# Principal angles, distances and geodesics between Slater determinants

A determinant is fixed, up to a phase, by the space its occupied orbitals span. Comparing two determinants therefore means comparing two subspaces. One singular value decomposition (SVD) gives the overlap of the determinants, the distance between their density matrices and the shortest path from one to the other. The derivation below ends with the occupied bands at two neighbouring $k$ points in a model of silicon.

## Premises and conventions

- The one-particle space has dimension $M$. Its basis has the positive definite overlap matrix $S$, the same for both determinants.
- Determinant $\Phi_i$ ($i=1,2$) has $N$ occupied orbitals, the columns of $C_i$ ($M\times N$), with $C_i^\dagger S C_i = 1$.
- The density matrix is $D_i = C_iC_i^\dagger$, with one electron per orbital.

The matrices $X_i = S^{1/2}C_i$ hold the same orbitals in orthonormal coordinates, since $X_i^\dagger X_i = C_i^\dagger S C_i = 1$. The density matrix becomes the projector

$$P_i = X_iX_i^\dagger = S^{1/2}D_iS^{1/2}.$$

Distances are measured in these coordinates:

$$\|P_1-P_2\|_F^2 = \mathrm{Tr}\,[(D_1-D_2)S(D_1-D_2)S].$$

For $S=1$ this is $\|D_1-D_2\|_F^2$.

## Step 1: the overlap is a determinant

Let $O = C_1^\dagger S C_2 = X_1^\dagger X_2$ be the $N\times N$ matrix of orbital overlaps. Each $\Phi_i$ is $(N!)^{-1/2}$ times a signed sum over permutations of orbital products, so

$$\langle\Phi_1|\Phi_2\rangle=\frac{1}{N!}\sum_{\pi,\rho}\mathrm{sgn}(\pi)\,\mathrm{sgn}(\rho)\prod_{i=1}^N O_{\pi(i)\rho(i)} .$$

Put $j=\pi(i)$ and $\tau=\rho\pi^{-1}$. The sign becomes $\mathrm{sgn}(\tau)$ and the product becomes $\prod_j O_{j\tau(j)}$. Each of the $N!$ permutations $\pi$ then gives the same sum over $\tau$, which is $\det O$. Hence $\langle\Phi_1|\Phi_2\rangle=\det O$.

## Step 2: principal angles

Write the SVD as $O = A\,c\,B^\dagger$, with $A$ and $B$ unitary and $c$ diagonal. For every vector $v$,

$$\|Ov\|=\|X_1^\dagger X_2v\|\le\|X_2v\|=\|v\|,$$

because $X_1^\dagger$ does not lengthen a vector. The singular values thus lie between 0 and 1, and they define the principal angles

$$c_k=\cos\theta_k,\qquad 0\le\theta_k\le\pi/2 .$$

A unitary matrix has a determinant of modulus 1, so

$$\boxed{|\langle\Phi_1|\Phi_2\rangle|=\prod_{k=1}^N\cos\theta_k}$$

The rotated frames $Y_1=X_1A$ and $Y_2=X_2B$ span the same two spaces, and $Y_1^\dagger Y_2=\cos\Theta$ with $\Theta=\mathrm{diag}(\theta_k)$. Each orbital of one frame overlaps with its partner alone.

## Step 3: how many angles can be nonzero

Remove from $Y_2$ its part in the first space: $R=Y_2-Y_1\cos\Theta$. Then

$$Y_1^\dagger R=0,\qquad R^\dagger R=1-\cos^2\Theta=\sin^2\Theta .$$

The columns of $R$ with $\theta_k>0$ are nonzero, mutually orthogonal and lie in the complement of the first space. That complement has dimension $M-N$, so **at most $\min(N,M-N)$ angles are nonzero**.

Write $R=Q\sin\Theta$. The column $q_k$ is a unit vector for $\theta_k>0$ and is set to zero for $\theta_k=0$. Column by column,

$$y_{2k}=y_{1k}\cos\theta_k+q_k\sin\theta_k .$$

## Step 4: distance between density matrices

Since $P_i^2=P_i$ and $\mathrm{Tr}\,P_i=N$,

$$\|P_1-P_2\|_F^2=2N-2\,\mathrm{Tr}\,P_1P_2 .$$

Cyclic permutation gives $\mathrm{Tr}\,P_1P_2=\mathrm{Tr}\,O^\dagger O=\sum_k\cos^2\theta_k$. Therefore

$$\boxed{\|P_1-P_2\|_F^2=2\sum_{k=1}^N\sin^2\theta_k}$$

## Step 5: the length of a path

Let a path of subspaces be given by a piecewise smooth orthonormal frame $\tilde X(s)$, $0\le s\le1$. Part of $\tilde X'$ may merely mix occupied orbitals, which leaves the determinant unchanged up to a phase. To remove it, set $X=\tilde XW$ with

$$W'=-(\tilde X^\dagger\tilde X')\,W .$$

Differentiating $\tilde X^\dagger\tilde X=1$ shows that $\tilde X^\dagger\tilde X'$ is anti-Hermitian, so $W$ stays unitary if it starts so. Moreover

$$X^\dagger X'=W^\dagger(\tilde X^\dagger\tilde X'W+W')=0 .$$

The length convention is

$$L=\int_0^1\sqrt{\mathrm{Tr}\,X'^\dagger X'}\;ds=\int_0^1\frac{\|P'\|_F}{\sqrt2}\,ds .$$

The two forms agree: $P'=X'X^\dagger+XX'^\dagger$, and in $\mathrm{Tr}\,P'^2$ the terms containing $X^\dagger X'$ or its adjoint vanish. The remaining two each equal $\mathrm{Tr}\,X'^\dagger X'$.

## Step 6: no path is shorter than $\sqrt{\sum_k\theta_k^2}$

Choose the initial $W$ so that $X(0)=Y_1$. The final frame spans the second space, so $X(1)=Y_2Z$ with some unitary $Z$. Let $x_k(s)$ be the columns of $X(s)$.

Each $x_k$ moves on the unit sphere. Its path length is at least the great-circle angle $\varphi_k$ between its endpoints, where

$$\cos\varphi_k=\mathrm{Re}\,\langle y_{1k}|x_k(1)\rangle=\mathrm{Re}\,(\cos\Theta\,Z)_{kk}=\cos\theta_k\,\mathrm{Re}\,Z_{kk}\le\cos\theta_k .$$

The last step uses $|Z_{kk}|\le1$ and $\cos\theta_k\ge0$. Hence $\varphi_k\ge\theta_k$.

Now collect the speeds $\|x_k'\|$ in a vector with $N$ components. The norm of an integral does not exceed the integral of the norm, so

$$L=\int_0^1\Big(\sum_k\|x_k'\|^2\Big)^{1/2}ds\;\ge\;\Big[\sum_k\Big(\int_0^1\|x_k'\|\,ds\Big)^2\Big]^{1/2}\ge\Big(\sum_k\theta_k^2\Big)^{1/2}.$$

## Step 7: a path that reaches the bound

Turn each orbital towards its partner at a constant rate:

$$y_k(s)=y_{1k}\cos(\theta_ks)+q_k\sin(\theta_ks).$$

These orbitals are orthonormal, start at $y_{1k}$ and end at $y_{2k}$. The derivative $y_k'$ is orthogonal to every $y_j(s)$: for $j\ne k$ the vectors involved are orthogonal, and for $j=k$ the two terms cancel. The squared speed is $\sum_k\theta_k^2$, and so

$$\boxed{d(\Phi_1,\Phi_2)=\Big(\sum_{k=1}^N\theta_k^2\Big)^{1/2}}$$

is the length of a shortest path.

**Matrix form.** Return to the original orbitals by multiplying the frame by $A^\dagger$ from the right and the coordinates by $S^{-1/2}$ from the left. With $C=C_1$, $V=A$, $\Sigma=\Theta$ and $U=S^{-1/2}Q$,

$$\boxed{C(s)=CV\cos(\Sigma s)V^\dagger+U\sin(\Sigma s)V^\dagger}$$

The initial tangent is $C'(0)=U\Sigma V^\dagger$. Here $C^\dagger SU=0$, and the nonzero columns of $U$ are orthonormal with respect to $S$.

**Any tangent.** The formula also gives a geodesic, meaning a constant-speed curve whose short pieces are shortest paths, for arbitrary $\sigma_k\ge0$. The addition theorem for the cosine yields

$$C(s)^\dagger S\,C(s+\delta)=V\cos(\Sigma\delta)V^\dagger .$$

As long as every $\sigma_k\delta\le\pi/2$, the principal angles of this piece are $\sigma_k\delta$. Its length $\delta(\sum_k\sigma_k^2)^{1/2}$ equals the distance between its ends.

**Tangent from two determinants.** If all $\theta_k<\pi/2$, then $O$ is invertible. Inserting the relation of Step 3 gives

$$C_2O^{-1}-C_1=U\tan(\Theta)V^\dagger .$$

An SVD of the left side in the $S$ metric supplies $U$, $V$ and the angles.

## Illustration: occupied bands near $\Gamma$ in a silicon model

**What is compared.** Bloch orbitals at different $k$ in the first Brillouin zone have different translation eigenvalues and are orthogonal. The comparison therefore uses their cell-periodic parts. The model expands these in eight orthonormal functions that do not depend on $k$: one $s$ and three $p$ orbitals on each of the two atoms A and B of the cell. Spin-orbit coupling is left out. For one spin, $N=4$ and $M=8$, so up to four angles can be nonzero.

**Hamiltonian.** The four bonds from A to B are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$ in units of $a/4$, with $a$ the cubic lattice constant. A bond $d$ carries the phase $e^{ik\cdot d}$ and these A-to-B matrix elements:

- $s$ with $s$: $-V_s/4$
- $s$ with $p_j$: $\mathrm{sgn}(d_j)V_{sp}/4$, and the opposite sign for $p_j$ with $s$
- $p_j$ with $p_j$: $V_p/4$
- $p_i$ with $p_j$, $i\neq j$: $\mathrm{sgn}(d_id_j)V_{pp}/4$

The $p$ level is the energy zero and the $s$ level lies at $-\Delta$. At $\Gamma$ the $p$ combinations have energies $\pm V_p$. The model sets this splitting $2V_p$ equal to the compiled direct gap of silicon, 3.35 eV (Tiago 2004), which gives $V_p=$ 1.675 eV. The other parameters are assumed: $\Delta=$ 6 eV, $V_s=$ 8 eV, $V_{sp}=$ 5.5 eV and $V_{pp}=$ 4.5 eV.

**Reduction to two-level problems.** Take $k=(2\pi/a)(\kappa,0,0)$ and write $\gamma=\cos(\pi\kappa/2)$, $\eta=\sin(\pi\kappa/2)$. Two bonds have the phase $\gamma+i\eta$ and two have $\gamma-i\eta$. Summing over them leaves the A-to-B elements

- $-V_s\gamma$ for $s$–$s$ and $V_p\gamma$ for each $p_j$–$p_j$,
- $iV_{sp}\eta$ for $s$–$p_x$ and $-iV_{sp}\eta$ for $p_x$–$s$,
- $iV_{pp}\eta$ for $p_y$–$p_z$ and $p_z$–$p_y$.

The others cancel. Now form the combinations $(\mathrm{A}\pm\mathrm{B})/\sqrt2$, marked $+$ and $-$, and $p_\pm=(p_y\pm p_z)/\sqrt2$. The Hamiltonian splits into four blocks of one form,

$$h=\begin{pmatrix}\alpha&iw\\-iw&\beta\end{pmatrix}.$$

| Block | First, second function | $\beta-\alpha$ | $w$ |
|---|---|---|---|
| 1 | $s^+$, $p_x^+$ | $(V_p+V_s)\gamma+\Delta$ | $V_{sp}\eta$ |
| 2 | $p_x^-$, $s^-$ | $(V_p+V_s)\gamma-\Delta$ | $V_{sp}\eta$ |
| 3 | $p_+^-$, $p_+^+$ | $2V_p\gamma$ | $V_{pp}\eta$ |
| 4 | $p_-^-$, $p_-^+$ | $2V_p\gamma$ | $-V_{pp}\eta$ |

**Angles.** The normalised vector $(\cos\vartheta,\,i\sin\vartheta)$ has the energy

$$\frac{\alpha+\beta}{2}-\frac{\beta-\alpha}{2}\cos2\vartheta-w\sin2\vartheta .$$

For $\beta>\alpha$ its minimum, the lower eigenvalue of $h$, lies at

$$\vartheta=\tfrac12\arctan\frac{2w}{\beta-\alpha}.$$

With the stated parameters $\beta>\alpha$ holds in all blocks at both $k$ points, and the four lower states are the four lowest of the eight. They are the occupied ones. At $\Gamma$, $w=0$ and $\vartheta=0$. Different blocks are orthogonal, so $O=\mathrm{diag}(\cos\vartheta_k)$, and the principal angles between $\Gamma$ and $k$ are $\theta_k=|\vartheta_k|$.

Away from $\Gamma$, $\theta_2$ is the largest of the four principal angles throughout the plotted range. The figure shows these angles and the geodesic length $(\sum_k\theta_k^2)^{1/2}$ between $\Gamma$ and $k$ against $\kappa$, with $V_p=$ 1.675 eV, $\Delta=$ 6 eV, $V_s=$ 8 eV, $V_{sp}=$ 5.5 eV and $V_{pp}=$ 4.5 eV held fixed.

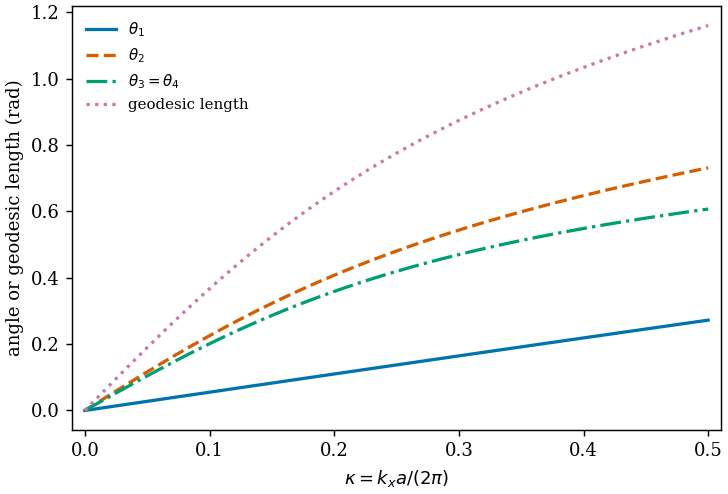

**Numbers.** For the neighbouring point at $\kappa=$ 0.1 the model gives:

| Quantity | Value |
|---|---|
| $\theta_1$ | 0.0551 rad |
| $\theta_2$ | 0.225 rad |
| $\theta_3=\theta_4$ | 0.201 rad |
| $\lvert\langle\Phi_\Gamma\vert\Phi_k\rangle\rvert=\prod_k\cos\theta_k$ | 0.934 |
| $\lVert P_\Gamma-P_k\rVert_F=(2\sum_k\sin^2\theta_k)^{1/2}$ | 0.515 |
| Geodesic length $(\sum_k\theta_k^2)^{1/2}$ | 0.367 rad |

**Comparison with the path through the bands.** As $\kappa$ grows from zero, the occupied space itself follows a path of length $\int(\sum_k(d\vartheta_k/d\kappa)^2)^{1/2}d\kappa$. In the model this exceeds the geodesic length by the fraction 2.1 × 10⁻⁵, in accord with the bound of Step 6.

**Interpolation between the two points.** The geodesic midpoint has the block angles $\vartheta_k(\kappa)/2$, while the occupied space at $\kappa/2$ has $\vartheta_k(\kappa/2)$. The principal angles between these two spaces are the absolute differences. Their root sum of squares is 0.0062 rad, which is the geodesic distance between the interpolated determinant and the model's own determinant at the halfway point.